Problem: magic angle and threshold of a warm CdTe polariton amplifier

I model a planar CdTe microcavity with embedded quantum wells, in vacuum, at T = 200 K. A pump at in-plane wavevector kp scatters in pairs into a signal at k = 0 and an idler at 2kp.

Compiled CdTe values, listed by Rakita (2019) for 300 K and kept fixed in the model:
- high-frequency dielectric constant ε = 7.2, used as the squared cavity index
- LO phonon wavenumber ν = 168 cm⁻¹

Assumed model parameters:
- exciton energy Eₓ, equal to the k = 0 photon energy E₀: 1.60 eV
- Rabi splitting Ω (full splitting at resonance): 25 meV
- photon linewidth Γc: 1 meV
- exciton linewidth Γₓ(T) = Γ₀ + Γph/[exp(hcν/k_BT) − 1], with Γ₀ = 0.5 meV and Γph = 10 meV
- exciton contact interaction gₓ = 10⁻¹⁴ eV cm², for densities summed over the wells

Linewidths are full widths in energy, so an amplitude decays as exp(−Γt/2ħ).

Find (a) the external pump angle at low density, (b) the threshold pump density at pair resonance, at 200 K and at 10 K, (c) the threshold at 200 K for a mismatch Δ = 3 meV, and (d) which phase stays free.

Solution

(a) Magic angle

I take a flat exciton and a parabolic photon, Ec(k) = E₀ + ħ²c²k²/(2εE₀). With u = (Ec − E₀)/Ω the lower branch is

E = E₀ + (Ω/2)[u − √(u² + 1)].

If E(k) were strictly convex, E(0) + E(2kp) would exceed 2E(kp). A solution therefore needs the branch to change curvature, which it does: it rises as k² and then flattens towards Eₓ.

Doubling k multiplies u by 4. So 2E(kp) = E(0) + E(2kp) becomes

√(16u² + 1) = 2u − 1 + 2√(u² + 1).

I square and collect terms:

(2u − 1)[√(u² + 1) − u − 1] = 0.

The bracket vanishes at u = 0, which is no scattering at all. The other root is u = 1/2, and it satisfies the unsquared equation, since both sides equal √5. Hence

kp = √(εE₀Ω)/(ħc) = 2.72 × 10⁴ cm⁻¹.

Energies below E₀:
- pump: 7.7254 meV
- signal: 12.5000 meV
- idler: 2.9508 meV

Twice the first equals the sum of the other two. The in-plane wavevector is conserved at the surface, so with Ep = E(kp)

sin θ = ħc·kp/Ep = 0.337, θ = 19.7°.

(b) Threshold

The exciton fraction is |X|² = ∂E/∂Eₓ = ½[1 + u/√(u² + 1)]. At u = 0, 1/2 and 2 it is 0.500 (signal), 0.724 (pump) and 0.947 (idler).

Let s, i and p be amplitudes whose squared moduli are areal densities. The contact energy density (gₓ/2)|ψₓ|⁴ gives the pair coupling

g = gₓ|Xs||Xi||Xp|² = 4.98 × 10⁻¹⁵ eV cm².

With p undepleted, G = gp², and energies εs, εi measured from the pump photon energy ħωp, I linearise:

iħ ds/dt = (εs − iΓs/2)s + G i*
iħ di/dt = (εi − iΓi/2)i + G s*

The density shifts are included in εs and εi, and Δ = εs + εi. For s and i* varying as exp(−iwt/ħ),

(w − εs + iΓs/2)(w + εi + iΓi/2) = −|G|².

At G = 0 both roots decay; at large |G| one root tends to +i|G| and grows. Threshold is where w becomes real. The imaginary part then gives w − εs = −ΔΓs/(Γs + Γi) and w + εi = ΔΓi/(Γs + Γi). The real part gives

g·n_th = ½√(ΓsΓi) · √{1 + [2Δ/(Γs + Γi)]²}, with n_th = |p|² at threshold.

To first order in the widths, each mode has Γ = |X|²Γₓ + (1 − |X|²)Γc. At 200 K:
- hcν = 20.8 meV and k_BT = 17.2 meV, so Γₓ = 4.76 meV
- Γs = 2.88 meV, Γi = 4.56 meV

I trim the laser so that Δ = 0:

g·n_th = ½√(ΓsΓi) = 1.81 meV
n_th = 3.64 × 10¹¹ cm⁻².

At 10 K the same steps give Γₓ = 0.500 meV and n_th = 6.31 × 10¹⁰ cm⁻². In this model, warming raises the threshold by a factor of 5.77.

(c) Mismatch

For Δ = 3 meV the second root in the threshold formula is 1.28, so

n_th = 4.67 × 10¹¹ cm⁻².

Temperature T is varied here, and the threshold density n_th is plotted for Δ = 0 and Δ = 3 meV, with all other model parameters held fixed. Both thresholds rise on warming, but the curves draw together because the broader lines tolerate the mismatch better: it raises the threshold by a factor of 4.81 at 10 K and only 1.28 at 200 K.

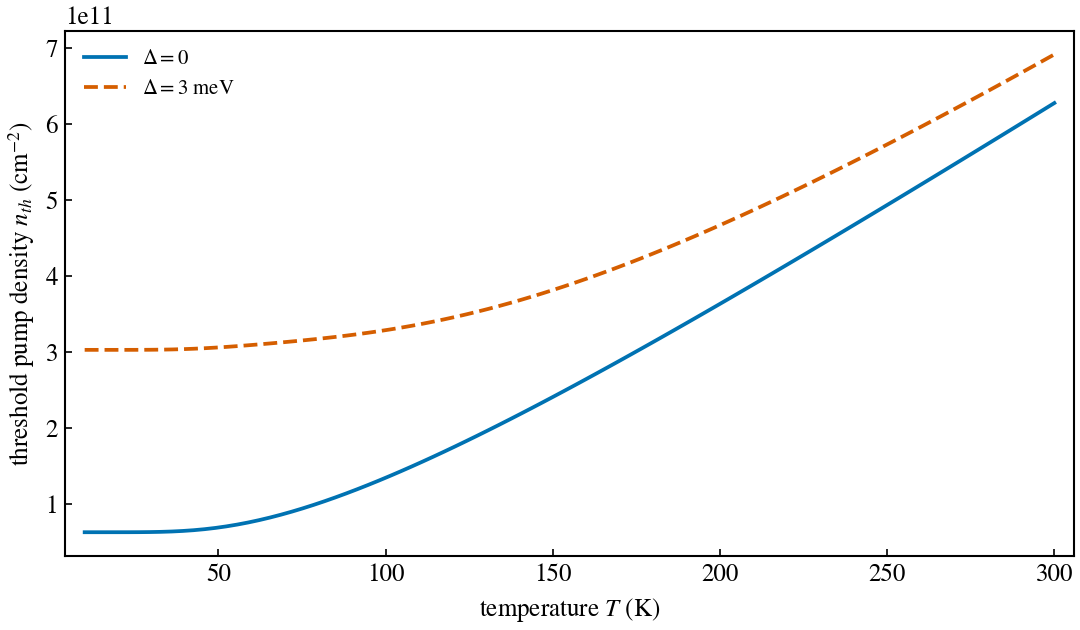

(d) Phases

The linearised equations are unchanged under s → s·exp(iφ), i → i·exp(−iφ), so the signal-idler phase difference is free. The sum is not. At threshold with Δ = 0, iΓs s/2 = G i*, and for gₓ > 0 and positive X coefficients this fixes

φs + φi = 2φp − π/2.